Telegraph noise through adjacent averaging windows: limits and scaling

1. The model

A trap in the readout transistor of a pixel is either empty (n = 0) or filled (n = 1), and it adds x(t) = a·n(t) to the output voltage, with a > 0. Take n to be a stationary two-state Markov process with capture rate k₁ and emission rate k₀. The readout averages the output with uniform weight over a reference window from 0 to T, does the same over a signal window from T to 2T, and subtracts. If A₁ and A₂ are the two averages of x, the trap contributes the error

D = A₂ − A₁.

Stationarity makes the mean of D zero, so its variance V is its mean square and √V is the rms error. The premises throughout are one trap, a linear readout, rates unchanged by reset and charge transfer, and no other source of noise.

Predict: the mean dwell times are 1/k₁ in the empty state and 1/k₀ in the filled state. Is the relaxation time longer or shorter than these?

It is shorter than both. The probability P of being filled obeys dP/dt = k₁(1 − P) − k₀P, so it relaxes to the occupancy p with the time constant τ, where

1/τ = k₁ + k₀,  p = k₁τ.

A trap known to be filled at time zero is filled at a later time t with probability p + (1 − p)exp(−t/τ). Multiply by a²p and subtract the squared mean a²p² to obtain the autocovariance

C(t) = s² exp(−|t|/τ),  s² = a²p(1 − p).  (1)

2. Dimensional analysis

The five quantities V, a, T, k₁ and k₀ involve two dimensions, voltage and time. They form three independent dimensionless groups, which we take as V/a², p and u = T/τ.

Predict: does V require a general function of the two variables p and u?

One variable is enough. D is linear in x, so its variance is fixed by the autocovariance (1), in which a and p enter through the factor s². Hence

V = s² F(u).  (2)

The rms error is proportional to a at small and large amplitude alike, with no correction term. Doubling T and τ together at fixed s leaves V unchanged. A short window and a slow trap are therefore the same limit, u ≪ 1, while a long window and a fast trap both mean u ≫ 1.

3. The scaling function

The two averages have equal variances, so V = 2 Var(A₁) − 2 Cov(A₁, A₂). Measure times y and z in units of τ. Integrating exp(−|y − z|) with both times between 0 and u, and dividing by u², gives

Var(A₁) = 2s²[u − 1 + exp(−u)]/u².  (3)

For the covariance, y runs from 0 to u and z from u to 2u. The integrand exp(y − z) factorises, and

Cov(A₁, A₂) = s²[1 − exp(−u)]²/u².  (4)

Combining the two,

F(u) = 2N(u)/u²,  N(u) = 2u − 3 + 4exp(−u) − exp(−2u).  (5)

Since N(0) = 0 and N′(u) = 2[1 − exp(−u)]², this can also be written

F(u) = (4/u²) ∫₀ᵘ [1 − exp(−v)]² dv,  (6)

which shows that F is positive for every u > 0.

4. Short window or slow trap

Predict: a frozen trap cancels in the subtraction. As u grows from zero, does V rise as u or as u²?

It rises as u. The integrand of (6) is v² − v³ + (7/12)v⁴ + …, and integration term by term gives

F = (4/3)u − u² + (7/15)u³ + O(u⁴).  (7)

The leading relative correction is −3u/4, and the rms error is √V ≈ 2s√(u/3)·(1 − 3u/8). The integrand lies between v² − v³ and v², so F lies between (4/3)u − u² and (4/3)u.

Counting jumps explains the first power. The mean number of jumps per unit time is

ν = (1 − p)k₁ + pk₀ = 2p(1 − p)/τ.

To first order in u, the two windows contain one jump with probability 2Tν = 4p(1 − p)u. A jump at time t gives |D| = a(1 − |t − T|/T), a triangle whose mean square over the interval from 0 to 2T is a²/3. The product of probability and mean square is (4/3)s²u, the first term of (7). Shortening the window thus makes errors rarer, while the mean square of those that occur tends to a²/3.

5. Long window or fast trap

Predict: each average now covers many relaxation times. Does the leading correction raise or lower the variance?

It lowers it. Written out, (5) is

F = 4/u − 6/u² + [8exp(−u) − 2exp(−2u)]/u².  (8)

The last term is positive and exponentially small at large u, so the expansion in powers of 1/u stops after two terms. The integrand of (6) is below 1, so F lies between 4/u − 6/u² and 4/u. The leading relative correction is −3/(2u), and √V ≈ (2s/√u)·[1 − 3/(4u)].

Each power has its own origin. By (3), each average has the leading variance 2s²/u, and the two add to give 4s²/u. The finite length of a window cuts off the correlation integral at its ends, which takes 2s²/u² from each variance. By (4), the correlation across the shared boundary takes another 2s²/u² from V. These three deductions add up to the 6 in (8).

6. The crossover and the worst case

Predict: where do the two leading laws meet, and does F reach their common value?

Setting (4/3)u = 4/u gives u = √3 and the common value 4/√3 = 2.31. Both laws are upper bounds, so F stays below that value.

To find the maximum, write F′ = 2H/u³ with H = uN′ − 2N. Then H(0) = 0 and

H′ = 2exp(−u)[1 − exp(−u)][1 + 2u − exp(u)].

The last bracket is concave, starts from zero with positive slope and later turns negative, so it changes sign once. H therefore rises from zero and then falls, approaching 6 − 2u. It has one positive zero, and F has a single maximum. Its position u* solves

u[1 − exp(−u)]² = N(u),  (9)

which gives

u* = 1.893,  F* = F(u*) = 2[1 − exp(−u*)]²/u* = 0.7623.  (10)

The meeting point √3 = 1.73 is close to u*, but the height there overestimates F* by a factor of 3.03. Because F* < 1, the variance of the difference is below s² for every length of the adjacent windows.

A single rounded maximum, of height F* = 0.762 at u* = 1.89, joins the rising and falling branches of F(u), plotted here from (5) on logarithmic axes; in these variables one curve serves for every a, p and τ. The other curve is the lower of the two leading laws, (4/3)u and 4/u. F approaches it from below for short and for long windows, but passes well under its corner at u = √3.

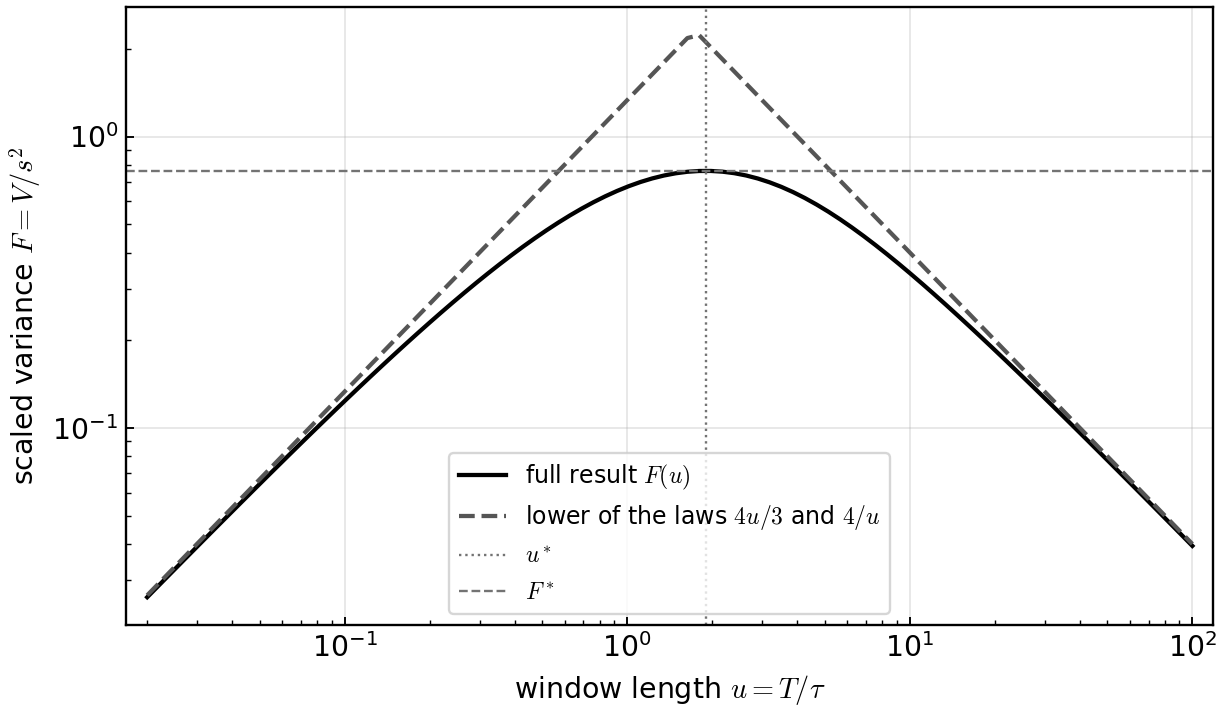

Predict: will doubling the window from the worst case halve the variance?

It will not. The logarithmic slope is d ln F/d ln u = H/N. Differentiating once more and using (9) gives, near the peak,

ln(F/F*) ≈ −(κ/2)[ln(u/u*)]²,  κ = 2 − 4u*/[exp(u*) − 1] = 0.657.

Evaluating (5) at 2u* shows that the variance retains a fraction 0.853 of its peak value. It falls to half at u = 0.375 and at u = 8.68, two window lengths that differ by a factor of 23.1.

The leading laws become accurate still farther out. The law (4/3)u exceeds F by 10 percent at u = 0.129, and the law 4/u exceeds it by the same percentage at u = 16.5.

7. Occupancy and capture rate

Let r = k₁/k₀, so that p = r/(1 + r) and s² = a²r/(1 + r)². At fixed τ the factor F does not change, and V follows s²:

s²/a² ≈ r(1 − 2r) for r ≪ 1,
s²/a² ≈ (1/r)(1 − 2/r) for r ≫ 1.

The leading laws cross at r = 1, where s² has its maximum a²/4. With (10), no choice of rates or window can make V exceed F*a²/4, and the rms error is at most 0.437 times a.

Predict: now raise the capture rate with k₀ and T held fixed. Does V still fall as 1/r at large r?

It falls faster, because τ shortens as well. With w = k₀T we have u = w(1 + r), and

V/a² = [r/(1 + r)²] F(w(1 + r)).  (11)

A Taylor expansion at small r gives

V/a² ≈ rF(w) + r²[wF′(w) − 2F(w)].

When r ≫ 1 and wr ≫ 1, inserting (8) gives

V/a² ≈ [4/(wr²)]·[1 − (3 + 3/(2w))/r].

One factor of 1/r comes from the rarity of the empty state and the other from averaging over its short duration.

If w ≪ 1, a third regime lies between these two. For 1 ≪ r ≪ 1/w, inserting (7) gives

V/a² ≈ (4w/3)(1 − 1/r − 3wr/4).

This is a plateau, because the jump rate ν is then close to 2k₀ whatever the capture rate. It meets the small-r law (4w/3)r at r = 1 and the large-r law 4/(wr²) at r = √3/w.

If w ≫ 1, then u is large at every r and V/a² ≈ (4/w)r/(1 + r)³. In place of a plateau there is a maximum at r = 1/2, that is, at p = 1/3.

8. A gap between the windows

Relax adjacency by starting the signal window a time G after the reference window ends, and put γ = G/τ.

Predict: which of (3) and (4) changes, and is a slow or a fast trap more sensitive to the gap?

The variance (3) is unchanged, while the covariance (4) gains a factor exp(−γ). The scaling function becomes

F(u, γ) = F(u) + 2[1 − exp(−γ)][1 − exp(−u)]²/u².  (12)

A gap therefore raises V. For γ ≪ 1 the factor 1 − exp(−γ) is approximately γ(1 − γ/2). For γ ≫ 1, V approaches the value for independent windows, twice (3), with a deficit proportional to exp(−γ).

For a slow trap, with u and γ both small, F ≈ (4/3)u + 2γ. The gap supplies half of the variance at G = 2T/3 and dominates beyond that. For a fast trap, with u ≫ 1, F ≈ 4/u − [4 + 2exp(−γ)]/u², and the leading term does not contain the gap. The slow trap is the more sensitive.

At fixed γ and small u, (12) gives

F(u, γ) ≈ 2[1 − exp(−γ)] + u[2exp(−γ) − 2/3].

The first term is the result for two instantaneous samples. The correction changes sign at G = τ ln 3. Widening the samples into short windows raises the variance when the gap is smaller than this and lowers it when the gap is larger.

9. A trap with τ = 5 μs

Take a model pixel with an assumed step a = 200 μV, an assumed occupancy p = 0.5 and an assumed conversion gain of 100 μV per electron. Then s = 100 μV, and each mean dwell time is 10 μs. The worst-case length of the adjacent windows does not depend on these assumed values:

T* = u*τ = 9.46 μs.

There the rms error of the model is

√V = s√F* = 87.3 μV,

which corresponds to 0.873 electrons. The two windows together contain on average 2T*ν = 1.89 jumps. The variance stays above half its peak for T between 1.88 μs and 43.4 μs.

Equation (5) gives the following values on either side of the peak. The figures in parentheses are the first two terms of (7) for the short windows and of (8) for the long ones.

T = 0.0500 μs, u = 0.01: F = 0.01323 (0.01323), rms 11.5 μV
T = 0.500 μs, u = 0.1: F = 0.1238 (0.1233), rms 35.2 μV
T = 5 μs, u = 1: F = 0.6724, rms 82.0 μV
T = 50 μs, u = 10: F = 0.3400 (0.3400), rms 58.3 μV
T = 500 μs, u = 100: F = 0.03940 (0.03940), rms 19.8 μV

At T = T*, (10) and (12) show that a gap multiplies the variance by 1 + [1 − exp(−γ)]/u*, or about 1 + G/T* for a small gap. The factor is 1.10 for G = 1 μs and tends to 1.53 for a very long gap.

Predict: with adjacent windows, the trap is to contribute at most 0.3 electrons rms. How many ranges of T meet this requirement?

There are two, one on each side of the single maximum. The requirement is F ≤ f, where f = 0.0900 is the square of the ratio of the allowed rms voltage to s. Inverting (7) and (8), each with its leading correction, places the boundaries at

T ≈ (3fτ/4)(1 + 9f/16) = 0.355 μs,
T ≈ τ(4/f − 3/2) = 214.7 μs.

Solving F(u) = f numerically with (5) gives T ≤ 0.356 μs or T ≥ 214.5 μs. In the first range the trap seldom switches during the readout and the subtraction cancels it. In the second it switches many times and each window averages it down.